# Worst-case corners when the parameters are not independent

**The result and its premises.** I write the performance as $V=V_0+\sum_{i=1}^{n}a_i x_i$, where the deviations $x_i$ have zero mean and finite standard deviations $\sigma_i$. The signed contribution of parameter $i$ is $s_i=a_i\sigma_i$, and at least one $s_i$ is nonzero. The corner puts every $x_i$ at $k\sigma_i$ in size, with $k>0$ and the sign that moves $V$ in the adverse direction. I measure its distance from $V_0$ in standard deviations of $V$ and call this number $M$. For independent parameters

$$M_0=\frac{k\sum_i|s_i|}{\sqrt{\sum_i s_i^2}},\qquad k\le M_0\le k\sqrt n .$$

The lower bound holds because $(\sum|s_i|)^2$ equals $\sum s_i^2$ plus non-negative cross products. The upper bound is the Cauchy–Schwarz inequality. The assumption I want to examine is independence; I keep linearity throughout.

## Where independence enters

The numerator is a displacement. It follows from the slopes $a_i$ and the separate spreads $\sigma_i$, so a correlation between parameters leaves it unchanged. Independence enters through the denominator. With correlation coefficients $\rho_{ij}$,

$$\operatorname{Var}V=\sum_i s_i^2+2\sum_{i<j}\rho_{ij}s_is_j ,$$

and independence removes the second sum. Zero correlation is enough for that, so the result needs less than full independence.

## The first correction

I abbreviate $S^2=\sum_i s_i^2$ and

$$\eta=\frac{2}{S^2}\sum_{i<j}\rho_{ij}s_is_j .$$

Then $\operatorname{Var}V=S^2(1+\eta)$, and for $\eta>-1$

$$M=\frac{M_0}{\sqrt{1+\eta}}=M_0\left(1-\frac{\eta}{2}+\dots\right).$$

The first correction is therefore

$$\Delta M=-\frac{M_0\,\eta}{2}=-\frac{k\sum_i|s_i|}{S^3}\sum_{i<j}\rho_{ij}s_is_j .$$

Its sign is opposite to that of the sum of the products $\rho_{ij}s_is_j$, so it depends on the signs of the $s_i$ as well as on the $\rho_{ij}$. If only one pair is correlated and its product is positive, the two contributions tend to move $V$ the same way, the true spread grows, and the corner is less pessimistic than $M_0$ says. For $\eta>0$ the Taylor remainder of $(1+\eta)^{-1/2}$ after the linear term lies between 0 and $3\eta^2/8$, which gives me an error bound.

What happens to the two limits? Since $|\rho_{ij}|\le1$, $\operatorname{Var}V\le(\sum|s_i|)^2$, and the lower limit $M\ge k$ survives. The upper limit does not. Take $n=2$, $s_1=-s_2$ and $\rho_{12}=1/2$: the variance is $s_1^2$, so $M=2k$, which exceeds $k\sqrt2$. If the correlation matrix has smallest eigenvalue $\lambda>0$, then $\operatorname{Var}V\ge\lambda S^2$, and the replacement is

$$k\le M\le k\sqrt{n/\lambda}.$$

The two-parameter example has $\lambda=1/2$ and reaches this upper limit.

## The bandgap reference

My model has three branches carrying equal currents $I$. An amplifier with input offset $v$ sets the drop across $R_1$ to $V_T\ln N+v$, where $N$ is the emitter-area ratio and $V_T=k_BT/q$, with $q$ the elementary charge. I neglect base currents, take $V_{BE}=V_T\ln(I/I_s)$ for the output transistor, and let all transistors share the same saturation current per unit area. The output is the sum of $V_{BE}$ and the drop across $R_2=rR_1$:

$$V=V_T\ln\frac{V_T\ln N+v}{R_1I_s}+r\,(V_T\ln N+v).$$

I use $v$, $\ln I_s$, $\ln R_1$ and $\ln r$ as the four parameters and linearise at $v=0$:

$$\frac{\partial V}{\partial v}=r+\frac1{\ln N},\quad
\frac{\partial V}{\partial\ln I_s}=\frac{\partial V}{\partial\ln R_1}=-V_T,\quad
\frac{\partial V}{\partial\ln r}=rV_T\ln N .$$

The temperature is 300 K. I assume $N=$ 8, $r=$ 10 and the standard deviations in the table.

| $i$ | Parameter | Assumed $\sigma_i$ | $s_i$ (mV) |
|---|---|---|---|
| 1 | $v$ | 1 mV | 10.5 |
| 2 | $\ln I_s$ | 0.1 | −2.59 |
| 3 | $\ln R_1$ | 0.08 | −2.07 |
| 4 | $\ln r$ | 0.002 | 1.08 |

The offset supplies 90.1 % of $S^2$, so it is the dominant parameter. For $k=$ 3 the independent formula gives $M_0=$ 4.403.

Now I drop independence for one pair. I assume that a shared process variable gives $\ln I_s$ and $\ln R_1$ a correlation $\rho_{23}=$ 0.5, with all other correlations zero. Both slopes are negative, so $s_2s_3>0$ and the spread of $V$ grows. I get

$$\eta=\frac{2\rho_{23}s_2s_3}{S^2}=0.0438,\qquad \Delta M=−0.0965.$$

The first correction lowers $M$ by 2.19 %, to 4.307. The full square root gives 4.310.

## Why the dominant parameter matters

The small result could come from my choice of pair, so I move the same correlation coefficient to $v$ and $\ln I_s$, again with all others zero. This is a second assumed case. Here $s_1s_2<0$: the two contributions partly cancel, the spread shrinks, and the corner becomes more pessimistic.

| Correlated pair | $\eta$ | $M$, first order | $M$, full |
|---|---|---|---|
| $\ln I_s$, $\ln R_1$ | 0.0438 | 4.307 | 4.310 |
| $v$, $\ln I_s$ | −0.222 | 4.892 | 4.993 |

The first corrections differ in size by the factor $|s_1/s_3|=$ 5.07, because $\rho$, $s_2$ and $S^2$ are common to both.

Correlating $\ln I_s$ with the dominant $v$ changes $M$ much more than correlating it with $\ln R_1$, and in the opposite direction. The figure shows this for each pair as its coefficient $\rho$ varies, with all other correlations zero, $k=$ 3 and the temperature, $N$, $r$ and $\sigma_i$ as above. The first-order lines touch the full curves at $\rho=0$; for the pair with $v$ they fall visibly below at strong correlation, while for the minor pair they stay close throughout.

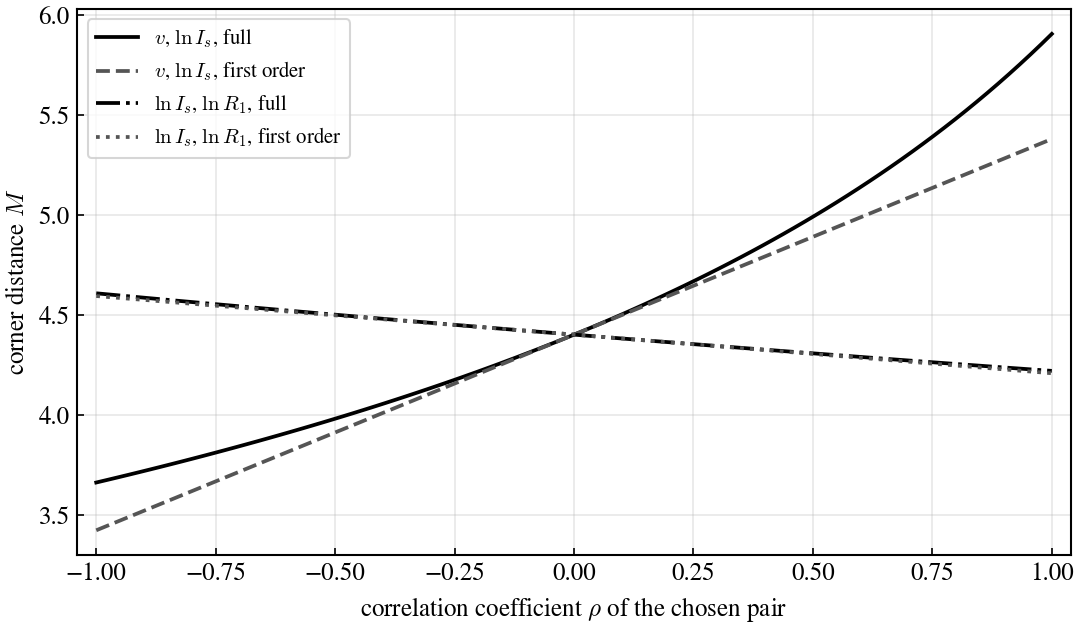

I can state this without choosing a particular pair. Let $t=\sum_{i\ge2}|s_i|/|s_1|$. If the correlations stay among the minor parameters, then

$$|\eta|\le\frac{2\sum_{2\le i<j}|s_is_j|}{S^2}\le t^2 .$$

If they all involve the dominant parameter, the bound is $|\eta|\le2t$. For small $t$ the first bound is of second order and the second is of first order. In this model $t=$ 0.547 and $t^2=$ 0.299. When $t$ is small, the bound on $|\eta|$ is thus tighter for correlations among the minor parameters than for correlations with the dominant one.

## What it does to a failure estimate

For a probability I need one more premise: the four deviations are jointly normal. I put a one-sided specification limit at the corner. The failure probability is then

$$P=\tfrac12\operatorname{erfc}\!\left(\frac{M}{\sqrt2}\right).$$

Independence gives $P=$ 5.33 × 10⁻⁶. The correlation between $\ln I_s$ and $\ln R_1$, with the full $M$, gives $P=$ 8.17 × 10⁻⁶, larger by a factor of 1.53. So a reduction of the corner distance by 2.12 % becomes an increase of 53.2 % in the estimated failure rate.